# Electron and hole release in SrAl₂O₄:Eu,Dy

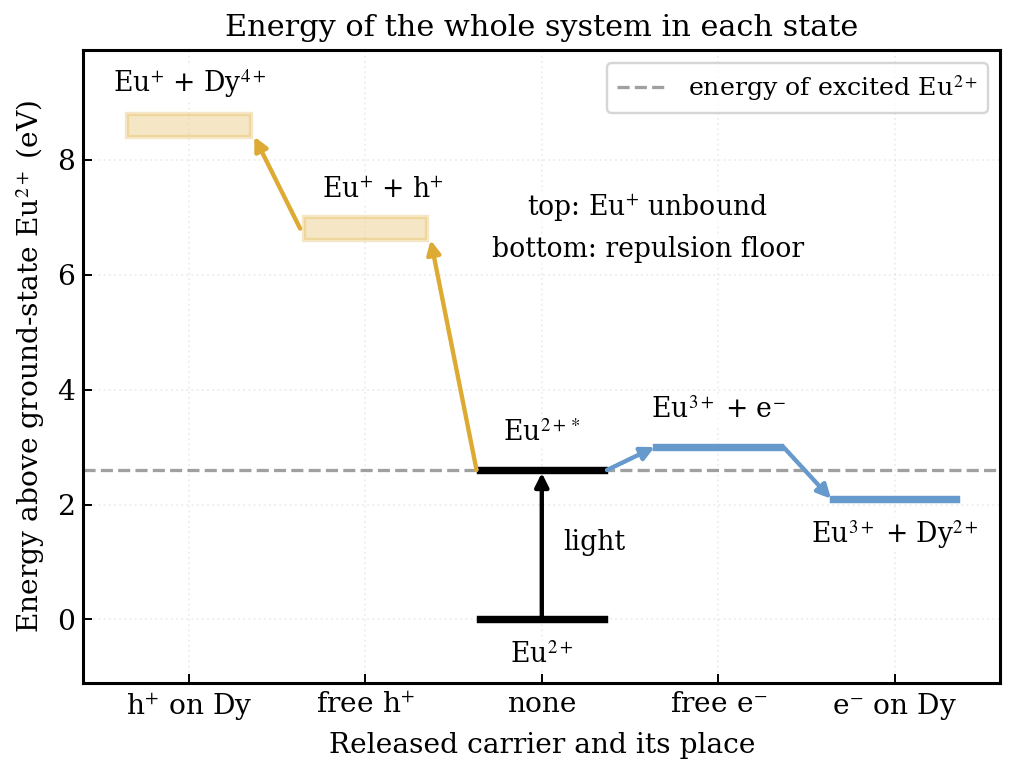

## Exercise

The figure shows a model of a persistent phosphor, built from rounded, typical level energies. Each bar or box gives the energy of the whole system after relaxation, with released carriers far from the ion they left.

The excited ion Eu$^{2+*}$ has the configuration $4f^65d$. It releases a hole by taking a valence electron into its $4f$ shell, which leaves Eu$^+$: a $4f^7$ shell plus an outer electron. At the top edge of each yellow box, Eu$^+$ cannot bind this outer electron, which escapes to the conduction band. The bottom edge is the lowest energy possible if the added $4f$ electron repels the outer one.

Read energies to about 0.1 eV.

**(a)** No band edges are drawn. Find the band gap, and the height above the valence band edge of the level at which Eu$^{3+}$ accepts an electron to become ground-state Eu$^{2+}$.

**(b)** One step on the blue path is as large as a yellow box is high. Which one? Is the match an accident of the chosen numbers?

**(c)** Someone proposes replacing Dy by a better hole trap, so that the phosphor stores holes. How deep must the trap be for the stored state to lie no higher than Eu$^{2+*}$? What does this demand of the trapping centre?

**(d)** After charging along the blue path, the electron returns from Dy to Eu by the same path, and the ion emits a photon at 520 nm. Draw up the energy balance, from the stored state to ground-state Eu$^{2+}$. Where does the photon's energy come from?

## Solution

**(a)** Use the top edge of the box labelled Eu$^+$ + h$^+$. If the outer electron is unbound, the name "Eu$^+$" misleads: what remains is a ground-state Eu$^{2+}$ ion, a free electron and a free hole. Relative to the zero of the axis, only an electron–hole pair has been added. The top edge therefore gives the band gap, $E_g\approx7.0$ eV.

The bar Eu$^{3+}$ + e$^-$ lies at 3.0 eV. This is the cost of lifting an electron from ground-state Eu$^{2+}$ to the conduction band, so the Eu level lies at

$$L=7.0-3.0=4.0\ \text{eV}$$

above the valence band edge.

**(b)** It is the first step, from Eu$^{2+*}$ to Eu$^{3+}$ + e$^-$:

$$W_e=3.0-2.6=0.4\ \text{eV}.$$

The box spans $7.0-6.6=0.4$ eV. The match is no accident. $W_e$ is the binding energy of the outer electron in Eu$^{2+*}$. Refilling the $4f$ shell adds an electron that repels it, so its binding energy $B$ in Eu$^+$ can only be smaller: $0\le B\le W_e$. The hole state lies at $E_g-B$, and the box covers exactly this range.

A second route checks the bottom edge. Let the outer electron be a spectator while a valence electron fills the $4f$ hole. The total is then $L$ plus the excitation energy, $4.0+2.6=6.6$ eV.

The bottom edge is an estimate for a frozen lattice. Relaxation could weaken the repulsion, and a net attraction would push the edge lower.

**(c)** The free-hole state must come down from the box to the dashed line. The required depth is

$$6.6-2.6=4.0\ \text{eV}\quad\text{to}\quad7.0-2.6=4.4\ \text{eV}.$$

Even the favourable limit equals $L$. This follows from the second route in (b): the bottom edge is $L$ plus the excitation energy, and subtracting the excitation energy leaves $L$. The trap level must therefore lie at least as high above the valence band as the Eu$^{2+}$ level. In other words, the centre must give up an electron at least as readily as ground-state Eu$^{2+}$ does. The proposal asks for a second ion as easily oxidized as the activator itself.

Dy$^{3+}$ is far from this. The left-hand box lies 1.8 eV *above* the free-hole box, so a hole has to gain energy to sit on Dy. That step rests on an assumed position of the Dy level; another plausible choice roughly halves it but keeps its sign.

**(d)** The stored state, Eu$^{3+}$ + Dy$^{2+}$, lies at 2.1 eV. A 520 nm photon carries $1240/520\approx2.4$ eV, more than was stored. Follow the blue path backwards:

| Step | Heat taken from the lattice (eV) |
|---|---:|
| Dy$^{2+}$ releases its electron: $2.1\to3.0$ | $+0.9$ |
| Eu$^{3+}$ captures it: $3.0\to2.6$ | $-0.4$ |
| Emission of 2.4 eV, then relaxation to zero | $-0.2$ |
| **Net** | **$+0.3$** |

The photon is paid for by 2.1 eV of stored energy and 0.3 eV of heat. The 0.9 eV climb is thus more than an activation barrier whose cost is fully refunded: part of it leaves the crystal as light.

The sign of this balance depends on the trap depth. With the other levels fixed, a trap only 0.6 eV deep would store 2.4 eV, and the net heat would vanish; a shallower one would warm the lattice. Real samples have a spread of traps, not all of them certain to be Dy, so the 0.3 eV belongs to the model drawn here.